# After soft breakdown: the hyperbolic-sine law

**Lecturer:** Here is the problem. A capacitor with 3 nm of SiO₂ has gone through soft breakdown. We model the breakdown path as a symmetric point contact: a constriction with one spin-degenerate subband, whose bottom forms a barrier for electrons crossing the oxide. The data are:

- oxide thickness $t$ = 3 nm
- temperature $T$ = 300 K
- bias $V$ = 20 mV, and a second bias of 0.5 V
- barrier top $\Phi$ = 1 eV above the mean of the two Fermi levels (assumed)
- effective mass $m$ = 0.5 electron masses (assumed)

The barrier is an inverted parabola that meets the mean Fermi level at the two oxide faces and continues beyond them. Find the current at both biases, and decide whether the contact is ohmic at each.

**Student:** One channel, one barrier, two assumed parameters. Whose current will that be?

**Lecturer:** The model's. The conventions: $e$ is positive, energies are measured from the mean Fermi level, and $I$ is positive opposite to the electron flow. The reservoirs absorb every electron that reaches them.

## The transmission

**Student:** Then start with the barrier. I see a height and a thickness, but no formula for the transmission.

**Lecturer:** Take $z=0$ at the middle of the oxide. The barrier is

$$U(z)=\Phi\left(1-\frac{4z^2}{t^2}\right).$$

For an inverted parabola, the Schrödinger equation gives Kemble's formula, $D(E)=1/(1+e^{y})$. Below the top, $y$ is the tunnelling integral between the turning points $\pm z_0$:

$$y=\frac{2\sqrt2}{\hbar}\int_{-z_0}^{z_0}\sqrt{m\,[U(z)-E]}\;dz,\qquad z_0=\frac t2\sqrt{1-\frac E\Phi}.$$

The integrand traces half an ellipse with semi-axes $z_0$ and $\sqrt{m(\Phi-E)}$. Its area is $\tfrac{\pi}{2}z_0\sqrt{m(\Phi-E)}$, so

$$y=a(\Phi-E),\qquad a=\frac{\pi t}{\hbar}\sqrt{\frac{m}{2\Phi}}.$$

Above the top, the same linear expression continues with negative sign.

**Student:** Check the units of $a$ before I believe it.

**Lecturer:** $\sqrt{m/\Phi}$ is an inverse speed, in s/m. Multiply by $t$ in m and divide by $\hbar$ in J s, and you have 1/J. With our data, $a$ = 17.1 per eV, and the pure number $a\Phi$ is 17.1.

## The current without thermal smearing

**Student:** Now the bias. I would keep one Fermi level at zero and raise the other by $eV$.

**Lecturer:** And where would the barrier top be?

**Student:** Still at $\Phi$.

**Lecturer:** Then you have tied the barrier to one electrode. In a symmetric contact, half of the potential drop lies on each side of the middle. The Fermi levels are at $+eV/2$ and $-eV/2$, and the top stays at $\Phi$ above their mean. We also take the shape of the barrier as unchanged by the bias. Landauer's formula, with a factor of two for spin, then reads

$$I=\frac{2e}{h}\int_{-\infty}^{\infty}D(E)\,\left[f(E-eV/2)-f(E+eV/2)\right]dE,$$

where $f(\varepsilon)=1/(1+e^{\varepsilon/k_BT})$.

Begin with the limit $T\to0$. The bracket is 1 between the two Fermi levels and 0 outside. With the barrier well above both levels, $e^{a(\Phi-E)}\gg1$ throughout this window, and $D(E)\approx e^{-a(\Phi-E)}$. So

$$I_0=\frac{2e}{h}e^{-a\Phi}\int_{-eV/2}^{eV/2}e^{aE}\,dE .$$

**Student:** The prefactor in front is $2e/h$. I have seen this law with $4e/(ha)$. Is spin counted twice?

**Lecturer:** Do the integral. It is $(e^{aeV/2}-e^{-aeV/2})/a$, which equals $(2/a)\sinh(aeV/2)$. The second factor of two comes from the definition of the hyperbolic sine:

$$\boxed{I_0=\frac{4e}{ha}\,e^{-a\Phi}\,\sinh\!\left(\frac{aeV}{2}\right)}$$

**Student:** And my lopsided window, from $0$ to $eV$?

**Lecturer:** It gives $(e^{aeV}-1)/a$ for the integral, which is $e^{aeV/2}$ times the symmetric one. At 20 mV that is a factor of 1.19. It also fails a symmetry test: reversing $V$ should reverse $I$ without changing its size, since the two sides of the contact are alike. The hyperbolic sine passes.

## The objection from temperature

**Student:** Here is my real complaint. You used a sharp window of 20 meV. At 300 K, $k_BT$ is 25.9 meV. The smearing is wider than the window!

**Lecturer:** A fair objection, so we restore the Fermi functions. Write their difference as a sum of thermal peaks centred at energies $\mu$ inside the window:

$$f(E-eV/2)-f(E+eV/2)=\int_{-eV/2}^{eV/2}\left[-f'(E-\mu)\right]d\mu .$$

Put this into the current, keep $D\approx e^{-a(\Phi-E)}$, and set $E=\mu+\varepsilon$. The integral splits into two factors:

$$\int_{-eV/2}^{eV/2}e^{a\mu}\,d\mu\;\times\;S,\qquad S=\int_{-\infty}^{\infty}e^{a\varepsilon}\left[-f'(\varepsilon)\right]d\varepsilon .$$

The first factor is the cold result. The second does not contain $V$.

**Student:** So temperature scales the curve and leaves its shape alone. But what is $S$? An exponential that grows with energy makes me nervous.

**Lecturer:** Let $s=1-f(\varepsilon)$. Then $ds=-f'(\varepsilon)\,d\varepsilon$ and $e^{\varepsilon/k_BT}=s/(1-s)$. With $u=ak_BT$,

$$S=\int_0^1 s^{u}(1-s)^{-u}\,ds=\Gamma(1+u)\,\Gamma(1-u)=\frac{\pi u}{\sin\pi u},\qquad 0<u<1 .$$

Your nervousness is the condition $u<1$: the thermal tail must fall faster than the transmission rises. Here $u$ = 0.441, so the integral converges, and $S$ = 1.41. As $T\to0$, $S\to1$ and the boxed law returns. At the temperature of our problem, the current is

$$I=S\,I_0=\frac{\pi ak_BT}{\sin(\pi ak_BT)}\,\frac{4e}{ha}\,e^{-a\Phi}\sinh\!\left(\frac{aeV}{2}\right).$$

## May we drop the 1?

**Student:** You replaced $1/(1+e^{y})$ by $e^{-y}$, where $y=a(\Phi-E)$. With thermal tails, some electrons pass above the barrier, where $y$ is negative. There the replacement is wrong.

**Lecturer:** Then bound the damage over all energies. The excess is

$$e^{-y}-\frac{1}{1+e^{y}}=\frac{e^{-y}}{1+e^{y}}<e^{-2y}.$$

The right-hand side is our exponential transmission with $a$ replaced by $2a$. Its thermal integral is therefore known, provided that $2u<1$, and here $2u$ = 0.883. Divide it by the integral that we used:

$$\frac{\text{excess}}{I}<\frac{\tfrac1a\,e^{-2a\Phi}\sinh(aeV)\,\dfrac{2\pi u}{\sin2\pi u}}{\tfrac2a\,e^{-a\Phi}\sinh(aeV/2)\,\dfrac{\pi u}{\sin\pi u}}
=e^{-a\Phi}\,\frac{\cosh(aeV/2)}{\cos\pi u}.$$

At 20 mV, this bound is 2.1 × 10⁻⁷. At 0.5 V, it is 7.5 × 10⁻⁶.

**Student:** Both are fractions of the current?

**Lecturer:** Yes, pure numbers. The electrons above the barrier are included in them.

## The numbers at small bias

**Student:** Then let me compute. The prefactor first: $e/h$ is in C/(J s), and $1/a$ is in J. The joules cancel and leave C/s, which is A.

**Lecturer:** Good. Carry on.

**Student:** At 20 mV:

- $4e/(ha)$ = 9.08 × 10⁻⁶ A
- $e^{-a\Phi}$ = 3.86 × 10⁻⁸
- $aeV/2$ = 0.171, with hyperbolic sine 0.172
- cold current $I_0$ = 6.00 × 10⁻¹⁴ A
- current at 300 K: $I=S\,I_0$ = 8.47 × 10⁻¹⁴ A

So is it ohmic? A hyperbolic sine is not a straight line.

**Lecturer:** Expand it: $\sinh x=x+x^3/6+\dots$. The first term gives the conductance at zero bias,

$$G=\lim_{V\to0}\frac IV=S\,\frac{2e^2}{h}\,e^{-a\Phi}.$$

The parameter $a$ has cancelled from the prefactor. What remains is the conductance quantum $2e^2/h$, times the transmission at the mean Fermi level, times the thermal factor. Numerically, $G$ = 4.21 × 10⁻¹² A/V. The straight line $GV$ gives 8.43 × 10⁻¹⁴ A at 20 mV, and the full law exceeds it by 0.49 %.

**Student:** Then I call it ohmic to within that percentage.

**Lecturer:** Agreed. You have stated the tolerance along with the word.

## The numbers at larger bias

**Student:** In that case, I get the current at 0.5 V for free. The bias is 25 times as large, so the current is too.

**Lecturer:** Test that against the law. The thermal factor, the prefactor and $e^{-a\Phi}$ cancel in the ratio:

$$\frac{I(V_2)}{I(V_1)}=\frac{\sinh(aeV_2/2)}{\sinh(aeV_1/2)}.$$

Now $aeV_2/2$ = 4.27, and the ratio is 208. The current at 0.5 V is 1.76 × 10⁻¹¹ A.

**Student:** So my straight line falls short. Is the law exponential there?

**Lecturer:** Write $\sinh x=\tfrac12e^{x}(1-e^{-2x})$. Dropping the second term leaves

$$I\approx S\,\frac{2e}{ha}\,e^{-a(\Phi-eV/2)} .$$

The term dropped is a fraction $e^{-aeV}$ of this expression, here 2.0 × 10⁻⁴. In this regime, a tenfold rise in current takes an extra bias of $2\ln10/(ae)$ = 0.270 V.

**Student:** And the barrier is still above both Fermi levels?

**Lecturer:** The upper one is at $eV/2$, so the top stands 0.750 eV above it. Together with the bound that we computed, this justifies the law at the second bias.

The plot below shows the current against bias on logarithmic axes, with the ohmic line and the exponential branch for comparison, at 300 K for $t$ = 3 nm, $\Phi$ = 1 eV and $m$ = 0.5 electron masses. At 20 mV the full law lies on the ohmic line; by 0.5 V it has left that line and merged with the exponential branch.

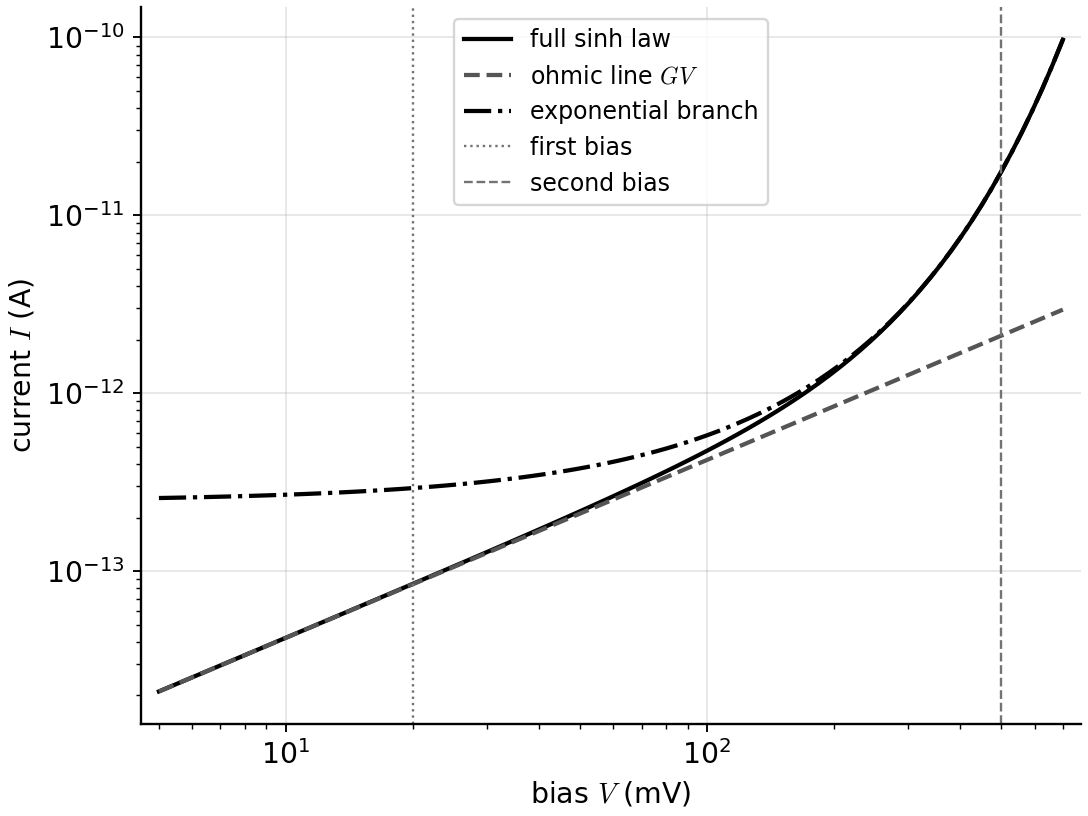

**Student:** Then my answer is this. At 20 mV and 300 K, the model contact carries 8.47 × 10⁻¹⁴ A and is ohmic to within 0.49 %. At 0.5 V, it carries 1.76 × 10⁻¹¹ A and follows the exponential branch.